# Bamboo lines: how the grain lengths enter the resistance

Dear colleague,

The resistance of your bamboo line contains the grain lengths through one number, the line length divided by the number of boundaries. The five problems below build this result from the voltage across one boundary, show which average of the measured grain lengths belongs in the formula, and end with your line.

The premises are these. The line is straight, with length $L$ and constant cross-section $A$, and no current leaves through its side walls. Every grain has the same isotropic resistivity $\rho_g$, whatever its length. Every grain boundary is a plane perpendicular to the line axis and spans the full cross-section. Where a current density $J$ crosses a boundary, the potential drops by $\gamma J$ in the direction of the current. The specific resistance $\gamma$ is positive, has the unit Ω m², and does not depend on the distance to the next boundary. The current is steady, and the two end faces are equipotentials.

## Problem 1: one boundary

A piece of line holds two grain sections of lengths $l_1$ and $l_2$ with one boundary between them. Find its resistance, and show that the current density is uniform.

**Solution.** Try a current density of constant size $J=I/A$ along the axis, where $I$ is the total current. It has no divergence and no component through the side walls. In each grain the field $E=\rho_g J$ is constant, so it derives from a potential that varies along the axis alone. At the boundary the drop $\gamma J$ is the same at every point of the plane. The trial solution therefore meets all conditions.

It is also the one solution for the given $I$. The difference of two solutions would carry zero total current between equipotential end faces, so the power delivered to it would be zero. That power equals

$$
\int \rho_g |\mathbf J|^2\,dV+\int \gamma J_n^2\,dS ,
$$

where $J_n$ is the component normal to the boundary. With $\rho_g$ and $\gamma$ positive, the sum vanishes if and only if $\mathbf J=0$ throughout the grains. The two solutions thus have the same current density.

Adding the three voltage drops gives

$$
V=\rho_g J l_1+\gamma J+\rho_g J l_2 ,
\qquad
R=\frac{V}{I}=\frac{\rho_g(l_1+l_2)+\gamma}{A}.
$$

The lengths enter through their sum. Shifting the boundary along the piece lengthens one section by as much as it shortens the other, and leaves $R$ unchanged.

## Problem 2: many boundaries at arbitrary places

The line now holds $N$ boundaries at arbitrary positions. Find its effective resistivity $\rho=RA/L$, and state what "mean grain length" has to mean.

**Solution.** The boundaries divide the line into $N+1$ sections of lengths $l_0,\dots,l_N$. The argument for uniform current holds for any number of parallel boundary planes, so the drops add:

$$
V=J\left(\rho_g\sum_{i=0}^{N}l_i+N\gamma\right)=J\,(\rho_g L+N\gamma).
$$

Division by $JL$ gives

$$
\boxed{\;\rho=\rho_g+\frac{\gamma}{D},\qquad D=\frac{L}{N}\;}
$$

No individual $l_i$ survives in this expression. Two lines with the same $L$, $A$, $N$, $\rho_g$ and $\gamma$ have the same resistance, however differently their grain lengths are spread.

The ends of the line need a convention. If both ends lie inside grains, the mean length of the $N+1$ sections is $\bar l=L/(N+1)$, which is shorter than $D$. In terms of $\bar l$ the boundary term reads

$$
\frac{\gamma}{D}=\gamma\left(\frac1{\bar l}-\frac1L\right).
$$

If instead each voltage tap sits just past a boundary, as seen along the current, the measured length holds $N$ whole grains and $N$ boundaries. Then $D$ is exactly the arithmetic mean of the grain lengths. I use this second convention in Problem 3.

As an example with a wide spread, let the grains grow steadily along the line, $l_n=2Dn/(N+1)$ for $n=1,\dots,N$. Since $\sum n=N(N+1)/2$, the lengths add up to $ND$, and

$$
\frac{1}{ND}\sum_{n=1}^{N}\left(\rho_g l_n+\gamma\right)=\rho_g+\frac{\gamma}{D},
$$

the same value as for $N$ equal grains.

If the boundaries differ and number $i$ has specific resistance $\gamma_i$, the term $N\gamma$ becomes $\sum_i\gamma_i$. The boxed formula then holds with $\gamma$ replaced by the arithmetic mean of the $\gamma_i$ over the boundaries.

## Problem 3: which average to take from your micrographs

You have a list of grain lengths. Compare three ways to form the boundary term: from the arithmetic mean length, from the mean of $\gamma/l$ over the grains, and from the length-weighted mean length. Evaluate them for the distribution

$$
p(l)=\frac{4l}{D^2}\,e^{-2l/D},\qquad l>0 .
$$

**Solution.** Let angle brackets denote the average in which each grain counts once, so that $\langle l\rangle=D$.

*Arithmetic mean length.* This gives $\gamma/D$, the result of Problem 2.

*Mean of $\gamma/l$.* One grain with its boundary has the resistivity $\rho_g+\gamma/l$. Averaging this over the grains with equal weights gives the boundary term $\gamma\langle 1/l\rangle$. The Cauchy–Schwarz inequality states

$$
\langle l\rangle\left\langle \frac1l\right\rangle\ge\left\langle \sqrt{l}\,\frac1{\sqrt{l}}\right\rangle^2=1 ,
$$

so this term is at least $\gamma/D$, with equality for equal grains. The error lies in the weights. Resistances in series add, so the resistivity of a grain with its boundary enters the line's resistivity with a weight proportional to the grain's length. With the weight $l/D$ the average becomes

$$
\left\langle \frac{l}{D}\left(\rho_g+\frac{\gamma}{l}\right)\right\rangle=\rho_g+\frac{\gamma}{D},
$$

and the correct result returns.

*Length-weighted mean length.* Suppose you choose grains by marking random points on the line and measuring the grain under each point. A grain is then chosen with a probability proportional to its length, and the mean of the chosen lengths is

$$
D_w=\frac{\langle l^2\rangle}{\langle l\rangle}=D\,(1+c^2),
$$

where $c$ is the standard deviation of the grain lengths divided by their mean. Inserting $D_w$ for $D$ makes the boundary term too small by the factor $1/(1+c^2)$. The same sample still yields the right answer if you average $1/l$ over the marked points, because $\langle (l/D)(1/l)\rangle=1/D$.

For the given distribution the integrals are

$$
\langle l\rangle=D,\qquad \langle l^2\rangle=\tfrac32D^2,\qquad \left\langle\frac1l\right\rangle=\frac2D ,
$$

so $c^2=1/2$. The equal-weight mean of $\gamma/l$ doubles the boundary term, and the length-weighted mean length reduces it to $2/3$ of its value.

This matters when you extract $\gamma$ from a plot. Take lines with different $D$ but equal $\rho_g$, $\gamma$ and $c$. Against $1/D$ the resistivity is a straight line of slope $\gamma$. Against $1/D_w$ it is

$$
\rho=\rho_g+\frac{\gamma(1+c^2)}{D_w},
$$

again a straight line with the intercept $\rho_g$, but with a slope too large by the factor $1+c^2$. The straightness of the plot does not reveal the wrong average.

## Problem 4: where the spread does appear

Sections of fixed length $L$ are cut at random places from a very long line with mean grain length $D$. The grain lengths are independent and follow the $p(l)$ of Problem 3. Find the mean and the variance of the number $N$ of boundaries in a section, and from them those of the resistance.

**Solution.** The distribution $p(l)$ is that of the sum of two independent exponentially distributed lengths, each with mean $D/2$:

$$
\int_0^l \frac2D e^{-2y/D}\,\frac2D e^{-2(l-y)/D}\,dy=\frac{4l}{D^2}e^{-2l/D}.
$$

The boundaries are therefore every second point of a Poisson process with density $2/D$. The number $M$ of Poisson points in the section has mean and variance $m=2L/D$. Because the place of the cut is random, the first point in the section is a boundary with probability $1/2$, independently of $M$.

For even $M$ the section holds $M/2$ boundaries. For odd $M$ it holds $(M+1)/2$ or $(M-1)/2$, with equal probability. Both cases are contained in

$$
N=\frac{M+S}{2},
$$

with $S=0$ for even $M$ and $S=\pm1$ for odd $M$. For each value of $M$ the mean of $S$ is zero, so $S$ adds nothing to the mean of $N$ and has no covariance with $M$. The mean of $S^2$ is the probability of an odd $M$,

$$
e^{-m}\sinh m=\frac{1-e^{-2m}}{2}.
$$

Hence

$$
\langle N\rangle=\frac{L}{D},\qquad
\operatorname{Var}N=\frac{m}{4}+\frac{1-e^{-2m}}{8}
=\frac{L}{2D}+\frac{1-e^{-4L/D}}{8}.
$$

Since $R=(\rho_gL+N\gamma)/A$, the resistance has the mean and standard deviation

$$
\langle R\rangle=\frac{L}{A}\left(\rho_g+\frac{\gamma}{D}\right),\qquad
\sigma_R=\frac{\gamma}{A}\sqrt{\operatorname{Var}N}.
$$

Compare this with a line of equal grains of length $D$, cut into sections whose length is a whole multiple of $D$. Each section then holds exactly $L/D$ boundaries, wherever the cut falls. The mean resistance is the same as before, and the scatter is zero.

The two statements fit together as follows. For a section whose boundaries you have counted, $D=L/N$ fixes the resistance and the spread has no effect. For sections known by the mean grain length of the parent line, the spread leaves the mean resistance alone but can change the scatter from section to section, as it does for the distribution of Problem 3, through the scatter of the count.

## Problem 5: your aluminium line

The line is 200 nm wide, with $D=$ 500 nm. Take a height of 300 nm and a length of 100 µm between the taps. Find the resistance, first for equal grains and then for grains of 250 nm and 750 nm in alternation. Then find the scatter for sections cut at random from a line with the distribution of Problem 3.

**Solution.** I assume a grain resistivity $\rho_g=$ 30 Ω nm and an assumed specific boundary resistance $\gamma=$ 200 Ω nm². One Ω nm equals one nΩ m. The value of $\rho_g$ stands for the grain interior at this width and height, including any scattering at the side walls. The resistances below belong to this model line with your geometry, and not to aluminium as a material.

*Equal grains.* The number of boundaries is $N=L/D=$ 200. The boundary term is $\gamma/D=$ 0.400 Ω nm, so

$$
\rho=\rho_g+\frac{\gamma}{D}
$$

amounts to 30.40 Ω nm. One boundary contributes $\gamma/A=$ 0.00333 Ω, and all of them together 0.667 Ω. The line resistance is $R=\rho L/A=$ 50.67 Ω.

*Alternating grains.* Half of the 200 grains are short and half are long. Adding their resistances one by one, each grain with its boundary, gives

$$
R=\frac{N}{2A}\left[(\rho_g l_s+\gamma)+(\rho_g l_l+\gamma)\right],
$$

where $l_s$ and $l_l$ are the short and the long length. The value is 50.67 Ω, equal to that of the uniform line, because $l_s+l_l=2D$.

The three averages of Problem 3, applied to the alternating line, give these boundary terms:

| Average used | Boundary term (Ω nm) |
|---|---|
| Arithmetic mean length, $\gamma/D$ | 0.400 |
| Equal-weight mean of $\gamma/l$ | 0.533 |
| Length-weighted mean length, $\gamma/D_w$ | 0.320 |
| Sum over all grains, $RA/L-\rho_g$ | 0.400 |

The first row agrees with the sum. The second is too large and the third too small.

The boundary term of an alternating line is plotted against the short length $l_s$, with $l_l=2D-l_s$, so that $D$ stays at 500 nm, and with $\gamma=$ 200 Ω nm². The sum over all grains stays at $\gamma/D$ for every $l_s$. The two wrong averages agree with it only for equal grains, at $l_s=D$, and depart from it in opposite directions as the lengths become more unequal.

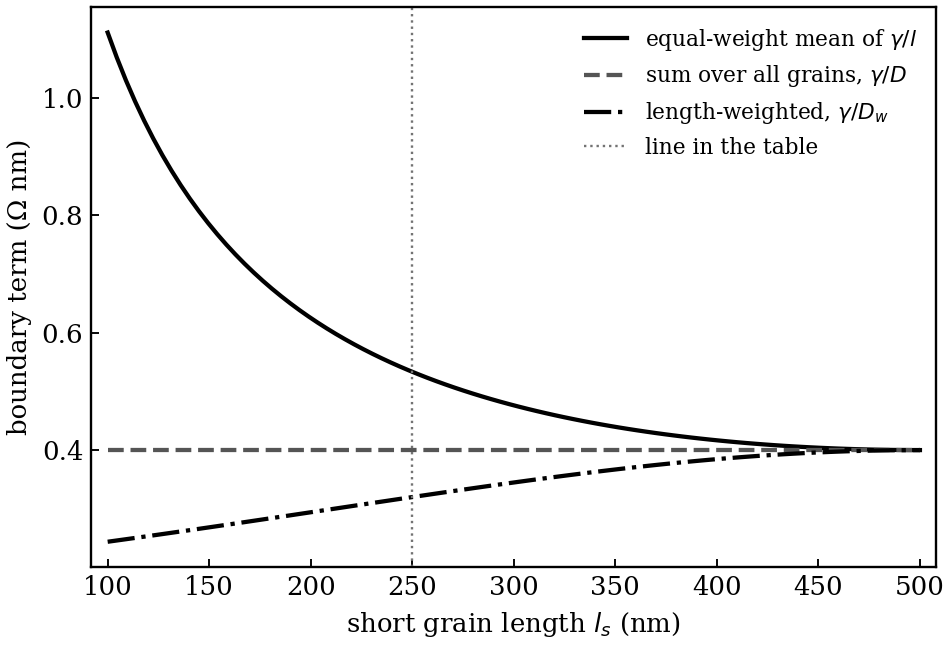

*Random sections.* For the distribution of Problem 3, the count in a section of 100 µm has a standard deviation of 10.0 about its mean of 200. The resistance then scatters with $\sigma_R=$ 0.0334 Ω about the same mean of 50.67 Ω. This is 5.00 % of the boundary contribution and 0.0658 % of the whole resistance.

For your measurement this means: count the boundaries between the taps and divide the tap distance by that count. Under the premises stated at the start, this $D$ carries all that the grain lengths contribute to the resistance of the line.